# Blount's theorem and nonsymmorphic line nodes from the Cooper-pair representation

A superconducting gap of given symmetry vanishes at a wave vector $\mathbf k$ if the pairs $(\mathbf k,-\mathbf k)$ contain no state of that symmetry. This page computes the representation carried by these pairs in a crystal with inversion, a mirror and spin–orbit coupling, and derives the line nodes from it.

## Premises and conventions

**P1. Crystal.** The lattice has primitive vectors $\mathbf a_1,\mathbf a_2$ in the $xy$ plane and $c\hat{\mathbf z}$. The space group is generated by the lattice translations $L_{\mathbf R}$, the inversion $I:\mathbf r\to-\mathbf r$ and the mirror

$$M:(x,y,z)\to(x,y,\tau-z),\qquad \tau=0\ \text{ or }\ \tau=c/2 .$$

The product $MI$ sends $(x,y,z)$ to $(-x,-y,z+\tau)$. For $\tau=0$ it is a twofold rotation, and the group is the symmorphic $P2/m$. For $\tau=c/2$ it is a twofold screw, and the group is the nonsymmorphic $P2_1/m$.

**P2. Double group.** Spin–orbit coupling is present, so operations act on position and spin together. On spin, $I$ acts as $1$, $M$ as $-i\sigma_z$ and a $2\pi$ rotation as $-1$. The translation $L_{\mathbf R}$ multiplies a Bloch state by $e^{-i\mathbf k\cdot\mathbf R}$.

**P3. Time reversal.** The normal state is invariant under the antiunitary operator $T$, which obeys $T^2=-1$ and commutes with every space-group operation.

**P4. Band.** At the wave vectors considered, $\mathbf k$ and $-\mathbf k$ are inequivalent, and the band at the Fermi level has no degeneracy beyond the twofold one of Step 2. The Fermi surface is smooth and crosses symmetry planes and axes transversally.

**P5. Pairing.** Pairing is treated in mean field, has zero total momentum and acts within that band. The pairing term is invariant under $T$. It is multiplied by $p=\pm1$ under $I$ and by $s=\pm1$ under $M$. The four choices of $(p,s)$ are the irreducible representations of $C_{2h}$:

$$A_g=(+,+),\quad B_g=(+,-),\quad A_u=(-,-),\quad B_u=(-,+).$$

## Step 1. The group algebra on the mirror planes

The mirror reverses $k_z$. It therefore fixes $\mathbf k$, up to a reciprocal lattice vector, on the central plane $k_z=0$ and on the zone face $k_z=\pi/c$.

The product $IMI$ sends $z$ to $-z-\tau$, which is $M$ followed by a translation through $-2\tau\hat{\mathbf z}$. By P2, $M^2=(-i\sigma_z)^2=-1$ and $I^2=1$. Hence

$$IMI=L_{-2\tau\hat{\mathbf z}}\,M,\qquad (IM)^2=(IMI)M=-L_{-2\tau\hat{\mathbf z}} .$$

On either plane this translation multiplies the states at $\mathbf k$ and at $-\mathbf k$ by the same sign $\eta=e^{2ik_z\tau}$. On those states

$$IMI=\eta M,\qquad MI=\eta\,IM,\qquad (IM)^2=-\eta . \tag{1}$$

For $\tau=0$, $\eta=+1$ on both planes. For $\tau=c/2$, $\eta=+1$ on the central plane and $\eta=-1$ on the zone face normal to the screw axis.

## Step 2. The Bloch doublet

The operator $\Theta=IT$ is antiunitary, leaves $\mathbf k$ unchanged and has $\Theta^2=-1$. By Kramers' theorem, a Bloch state $|1\rangle$ and its partner $|2\rangle=\Theta|1\rangle$ are orthogonal and degenerate. By P4 they span the band at $\mathbf k$.

On a mirror plane choose $|1\rangle$ as an eigenstate of $M$. Its eigenvalue is $\lambda=\pm i$, because $M^2=-1$. Using (1) and the antilinearity of $T$,

$$M|2\rangle=MIT|1\rangle=\eta\,IT\,M|1\rangle=\eta\lambda^*|2\rangle=-\eta\lambda\,|2\rangle .$$

The matrix of $M$ in the doublet and its character are therefore

$$D(M)=\lambda\begin{pmatrix}1&0\\0&-\eta\end{pmatrix},\qquad \chi_{\mathbf k}(M)=(1-\eta)\lambda . \tag{2}$$

The two partners have opposite mirror eigenvalues for $\eta=+1$ and equal ones for $\eta=-1$.

## Step 3. The pair space

Let $c^\dagger_{\mathbf k\alpha}$, with $\alpha=1,2$, create the doublet, and fix the basis at $-\mathbf k$ by $c^\dagger_{-\mathbf k\alpha}=I\,c^\dagger_{\mathbf k\alpha}I^{-1}$. A general pair is created by

$$F[\Phi]=\sum_{\alpha\beta}\Phi_{\alpha\beta}\,c^\dagger_{\mathbf k\alpha}c^\dagger_{-\mathbf k\beta},$$

where $\Phi$ is a complex $2\times2$ matrix. Since $\mathbf k$ and $-\mathbf k$ are inequivalent, the four products are independent. The pairing term of P5 is the sum of $F[\Phi(\mathbf k)]$ and its Hermitian conjugate over half the zone.

Let $G_{\mathbf k}$ be the little group, consisting of the operations that fix $\mathbf k$. The pair space is mapped onto itself by $G_{\mathbf k}$ and by the coset $IG_{\mathbf k}$, which exchanges $\mathbf k$ and $-\mathbf k$. For $m\in G_{\mathbf k}$ define $D(m)$ by

$$m\,c^\dagger_{\mathbf k\alpha}m^{-1}=\sum_\beta c^\dagger_{\mathbf k\beta}D_{\beta\alpha}(m).$$

Because $mI=I(ImI)$, the operators at $-\mathbf k$ transform with $D(ImI)$. Inversion exchanges the two momenta, and restoring the order of the two fermion operators costs a sign. With $\mathsf T$ denoting the transpose,

$$m:\ \Phi\to D(m)\,\Phi\,D(ImI)^{\mathsf T},\qquad I:\ \Phi\to-\Phi^{\mathsf T}. \tag{3}$$

Applying first $m$ and then $I$ gives

$$Im:\ \Phi\to-D(ImI)\,\Phi^{\mathsf T}D(m)^{\mathsf T}. \tag{4}$$

A lattice translation gives the two electrons opposite phases, and a $2\pi$ rotation gives each a factor $-1$. Both act as the identity on pairs. On a mirror plane the pair space thus carries an ordinary, single-valued representation of $C_{2h}=\{E,IM,I,M\}$, where $E$ is the identity.

## Step 4. Characters of the antisymmetrised pair representation

The trace of a linear map on matrices is the sum, over $\alpha$ and $\beta$, of the coefficient of $\Phi_{\alpha\beta}$ in the $(\alpha,\beta)$ entry of the image.

- For $\Phi\to A\Phi A'^{\mathsf T}$ that coefficient is $A_{\alpha\alpha}A'_{\beta\beta}$, so the trace is $\operatorname{tr}A\,\operatorname{tr}A'$.
- For $\Phi\to A\Phi^{\mathsf T}A'^{\mathsf T}$ it is $A_{\alpha\beta}A'_{\beta\alpha}$, so the trace is $\operatorname{tr}(AA')$.

Apply these rules to (3) and (4), and use $D(ImI)D(m)=D\big((Im)^2\big)$. The pair character is

$$\boxed{\ \chi_P(m)=\chi_{\mathbf k}(m)\,\chi_{\mathbf k}(ImI),\qquad \chi_P(Im)=-\chi_{\mathbf k}\big((Im)^2\big)\ } \tag{5}$$

Setting $m=E$ gives $\chi_P(E)=4$ and $\chi_P(I)=-2$ at every $\mathbf k$ allowed by P4. The pair space therefore contains one even-parity state and three odd-parity states.

For $m=M$, equations (1) and (2) with $\lambda^2=-1$ and $\eta^2=1$ give

$$\chi_P(M)=\eta\,\chi_{\mathbf k}(M)^2=-\eta(1-\eta)^2=2(1-\eta),\qquad \chi_P(IM)=2\eta .$$

## Step 5. Reduction

The representation $(p,s)$ has characters $1,\ ps,\ p,\ s$ on $E,\ IM,\ I,\ M$. By the orthogonality of characters, its multiplicity in the pair space is

$$n_{p,s}=1+\tfrac12\big[\,\eta\,p\,s-p+(1-\eta)\,s\,\big].$$

| Plane | $\chi_P(E)$ | $\chi_P(IM)$ | $\chi_P(I)$ | $\chi_P(M)$ | $A_g$ | $B_g$ | $A_u$ | $B_u$ |
|---|---|---|---|---|---|---|---|---|
| $\eta=+1$ | 4 | 2 | −2 | 0 | 1 | 0 | 2 | 1 |
| $\eta=-1$ | 4 | −2 | −2 | 4 | 1 | 0 | 0 | 3 |

The pair representation is thus

$$\boxed{\ P_{\eta=+1}=A_g+2A_u+B_u,\qquad P_{\eta=-1}=A_g+3B_u\ } \tag{6}$$

## Step 6. From multiplicities to the gap

Let $J=i\sigma_y$, with Pauli matrices now acting on the doublet index. From $T=I\Theta$, $\Theta|1\rangle=|2\rangle$ and $\Theta|2\rangle=-|1\rangle$ it follows that

$$T\,c^\dagger_{\mathbf k\alpha}T^{-1}=\sum_\beta J_{\alpha\beta}\,c^\dagger_{-\mathbf k\beta},$$

and likewise with $\mathbf k$ and $-\mathbf k$ exchanged. Writing $\Phi=QJ$ gives

$$F=\sum_{\alpha\beta}Q_{\alpha\beta}\,c^\dagger_{\mathbf k\alpha}\,\big(T c^\dagger_{\mathbf k\beta}T^{-1}\big). \tag{7}$$

Time reversal conjugates $\Phi$ and exchanges the two momenta. After reordering the fermions it acts as $\Phi\to J\Phi^\dagger J$, that is, $Q\to Q^\dagger$. By P5, then,

$$Q=\psi+\mathbf d\cdot\boldsymbol\sigma,\qquad \psi\text{ and }\mathbf d\text{ real}.$$

The matrix $J$ is antisymmetric and the three matrices $\sigma_jJ$ are symmetric. By (3), $\psi$ is the even-parity state and $\mathbf d$ contains the three odd-parity states.

With $\xi$ the band energy measured from the Fermi level, the Bogoliubov–de Gennes (BdG) matrix is

$$\mathcal H=\begin{pmatrix}\xi&Q\\Q&-\xi\end{pmatrix}.$$

Its square has the diagonal blocks $\xi^2+Q^2$ and no others. For definite parity $Q^2$ equals $\psi^2$ or $|\mathbf d|^2$, so the gap on the Fermi surface is $|\psi|$ or $|\mathbf d|$.

The mirror action identifies the components counted in (6). Any $2\times2$ matrix obeys $DJD^{\mathsf T}=(\det D)J$, and (2) gives $\det D(M)=\eta$. Equation (3), with $D(IMI)=\eta D(M)$, becomes

$$M:\ Q\to D(M)\,Q\,D(M)^{-1}.$$

For $\eta=+1$ this is $Q\to\sigma_zQ\sigma_z$. Then $\psi$ belongs to $A_g$, $d_x$ and $d_y$ belong to $A_u$, and $d_z$ belongs to $B_u$. For $\eta=-1$, $D(M)$ is a multiple of the unit matrix, and all four components are mirror-even.

On a mirror plane the gap of symmetry $(p,s)$ therefore has $n_{p,s}$ free real components. If $n_{p,s}=0$, it vanishes.

## Step 7. The node theorems

**Blount's theorem.** Under P1–P5 with $\tau=0$, symmetry enforces no line node of an odd-parity gap.

To prove this, divide the Fermi surface into three parts.

1. Away from the mirror planes and the twofold axes, all three components of $\mathbf d$ are free. A node requires three real equations on a two-dimensional surface, and by transversality a generic $\mathbf d$ has no solution.
2. The twofold axes meet the Fermi surface at isolated points by P4, so they contain no nodal line.
3. The mirror planes meet the Fermi surface in curves, and $\eta=+1$ on both planes. By (6), an $A_u$ node requires two equations on a curve and is generically absent. A $B_u$ node requires one equation, which generically holds at isolated points.

None of the three parts contains an enforced line of zeros. For $\tau=c/2$ the same argument holds everywhere off the zone face.

**Nonsymmorphic line nodes.** Under P1–P5 with $\tau=c/2$, an $A_u$ gap vanishes along every curve in which the Fermi surface meets the face $k_z=\pi/c$.

On that face $\eta=-1$, and (6) contains no $A_u$. The three odd-parity pair states are all mirror-even, so a mirror-odd pairing has $\mathbf d=0$ there. A $B_u$ gap has three free components on the face and no enforced node on it.

For even parity, (6) contains $A_g$ once and lacks $B_g$ for either sign of $\eta$. A $B_g$ gap therefore vanishes on the Fermi curves of both planes, in both space groups.

## Numerical illustration: a model for MnP under pressure

A model metal of zigzag chains stands in for MnP under pressure. Its $P2_1/m$ structure, its pairing and all its parameters are assumed, and the results are those of the model.

### Hamiltonian

Each cell has two sites, at heights $z=\pm c/4$, which inversion exchanges. Pauli matrices $\rho_j$ act on the site index, and $\sigma_j$ now act on the electron spin. Put $X=\mathbf k\cdot\mathbf a_1$, $Y=\mathbf k\cdot\mathbf a_2$ and $Z=k_zc$. The Bloch sums carry the phase of the in-plane cell vector and of the actual height of each site. Take

$$H=\varepsilon+h,\qquad h=f\rho_x+g\,\rho_z\sigma_z,$$

$$\varepsilon=-2t_1\cos X-2t_2\cos Y-\mu,\qquad f=-2t_3\cos\frac Z2,\qquad g=\gamma\sin X .$$

Here $t_1,t_2,t_3$ are positive hopping energies, $\mu$ is the chemical potential and $\gamma>0$ is the spin–orbit energy. The two terms of $h$ anticommute, so the doublets have energies $\xi_\pm=\varepsilon\pm W$, with $W=\sqrt{f^2+g^2}$.

Inversion acts as $\rho_x$ together with $\mathbf k\to-\mathbf k$. The mirror acts as $-i\sigma_ze^{iZ/2}$ together with $Z\to-Z$. Both leave $H$ invariant, and so does $T$.

The Bloch sums at $Z=-\pi$ equal those at $Z=\pi$ times $-i\rho_z$, so $M=-i\rho_z\sigma_z$ on the face. There $f=0$, and each doublet has a single value of $\rho_z\sigma_z$, in agreement with (2).

We require $2t_1>2t_2+2t_3+|\mu|$. Both bands are then below the Fermi level at $X=0$ and above it at $X=\pi$. Since $\varepsilon^2=W^2$ is quadratic in $\cos X$, each band has one Fermi point $X_F$ between $0$ and $\pi$ for every $Y$ and $Z$. The Fermi sheets thus reach the face and avoid $\sin X=0$. On them $W>0$, so the degeneracy is twofold, as P4 demands.

### Two odd-parity pairings

Write the pairing in the form (7), with a matrix $\Delta$ in site and spin space in place of $Q$. This matrix transforms like a one-particle operator, and $Q$ is its projection on the doublet. Take, with $\Delta_0>0$,

$$\Delta_A=\Delta_0\sin X\,\sigma_x,\qquad \Delta_B=\Delta_0\sin X\,\sigma_z .$$

Both are odd under inversion. The first is mirror-odd ($A_u$) and the second mirror-even ($B_u$). Neither depends on $Z$.

The band projectors are $\Pi=\tfrac12(1\pm h/W)$. Define $h'=\sigma_xh\sigma_x=f\rho_x-g\rho_z\sigma_z$. From $hh'+h'h=2(f^2-g^2)$ follows $\Pi h'\Pi=\pm(f^2-g^2)\Pi/W$, and hence

$$(\Pi\sigma_x\Pi)^2=\tfrac12\,\Pi\Big(1\pm\frac{h'}{W}\Big)\Pi=\frac{f^2}{W^2}\,\Pi .$$

The matrix $\sigma_z$ commutes with $h$, so $(\Pi\sigma_z\Pi)^2=\Pi$. The two gaps are

$$|\mathbf d_A|=\Delta_0|\sin X|\,\frac{|f|}{W},\qquad |\mathbf d_B|=\Delta_0|\sin X| . \tag{8}$$

The $A_u$ gap vanishes on the face, as Step 7 requires. Near the face $|f|\simeq t_3|Z-\pi|$ and $W\simeq\gamma|\sin X|$, so the gap opens linearly in $|Z-\pi|$ with slope $\Delta_0t_3/\gamma$.

### Numbers

The assumed parameters are $t_1$ = 200 meV, $t_2$ = 30 meV, $t_3$ = 50 meV, $\mu$ = −150 meV, $\gamma$ = 40 meV and $\Delta_0$ = 1 meV. Pressure is modelled by multiplying the three hoppings by an assumed factor of 1.2, with the symmetry and the other parameters held fixed. Both parameter sets satisfy the inequality required above.

The table evaluates (8) at the Fermi point of the lower band for $Y=0$.

| $Z$ | $A_u$ gap, uncompressed (meV) | $A_u$ gap, compressed (meV) | $B_u$ gap, compressed (meV) |
|---|---|---|---|
| $0$ | 0.928 | 0.944 | 0.995 |
| $\pi/2$ | 0.870 | 0.904 | 0.999 |
| $3\pi/4$ | 0.690 | 0.754 | 0.999 |
| $9\pi/10$ | 0.364 | 0.425 | 0.998 |
| $\pi$ | 0 | 0 | 0.997 |

Compression raises the slope at the node from 1.25 to 1.50 meV per radian, and the node stays on the face.

Both $A_u$ curves in the figure fall linearly to zero at the zone face $Z=\pi$, the compressed one more steeply, while the $B_u$ gap stays close to $\Delta_0$ = 1 meV. The curves follow (8) along the Fermi surface of the lower band at $Y=0$, from the central plane to the face, with $\gamma$ = 40 meV and $\mu$ = −150 meV held fixed and the hoppings multiplied by 1.2 under compression.

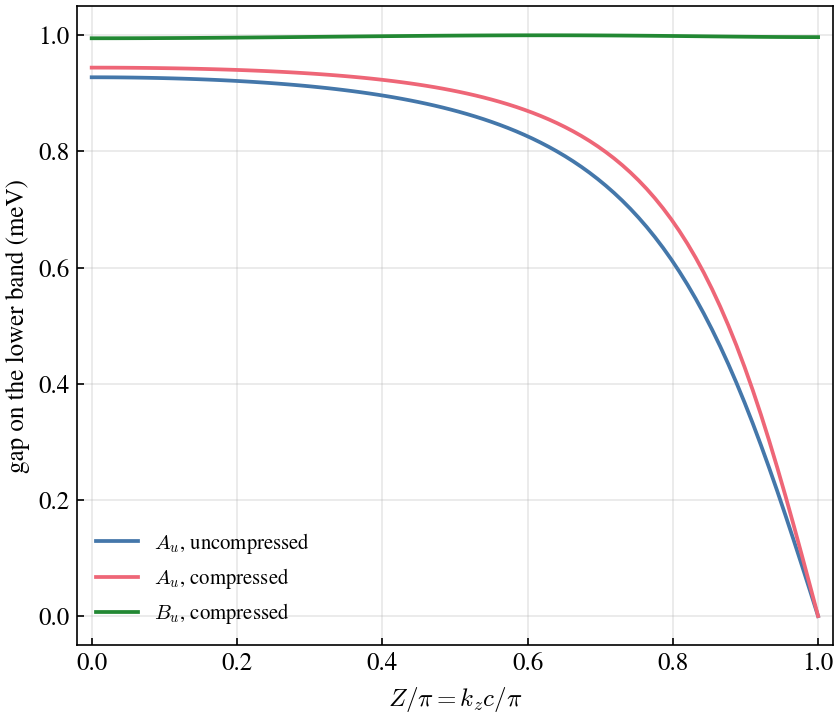

### The node with interband pairing included

On the face the model can be solved without the projection on one band assumed in P5. The pairing $\Delta_A$ couples an electron with $\rho_z\sigma_z=\nu=\pm1$ to a hole with $\rho_z\sigma_z=-\nu$. With $\delta=\Delta_0\sin X$, the $8\times8$ BdG matrix splits into blocks

$$\begin{pmatrix}\varepsilon+\nu g&\delta\\ \delta&-\varepsilon+\nu g\end{pmatrix},\qquad \mathcal E=\nu g\pm\sqrt{\varepsilon^2+\delta^2}.$$

An eigenvalue $\mathcal E$ vanishes where

$$\varepsilon=\pm\sqrt{\gamma^2-\Delta_0^2}\;|\sin X| .$$

For $\Delta_0<\gamma$ this equation has a solution for every $Y$, because $\varepsilon$ changes sign between $X=0$ and $X=\pi$, where the right side is zero. The line nodes of the model therefore survive interband pairing when $\Delta_0<\gamma$. In the compressed model at $Y=0$, the lower band crosses the face at $X_F$ = 1.49 rad, and interband pairing moves the node along the face by 2.6 × 10⁻⁵ rad.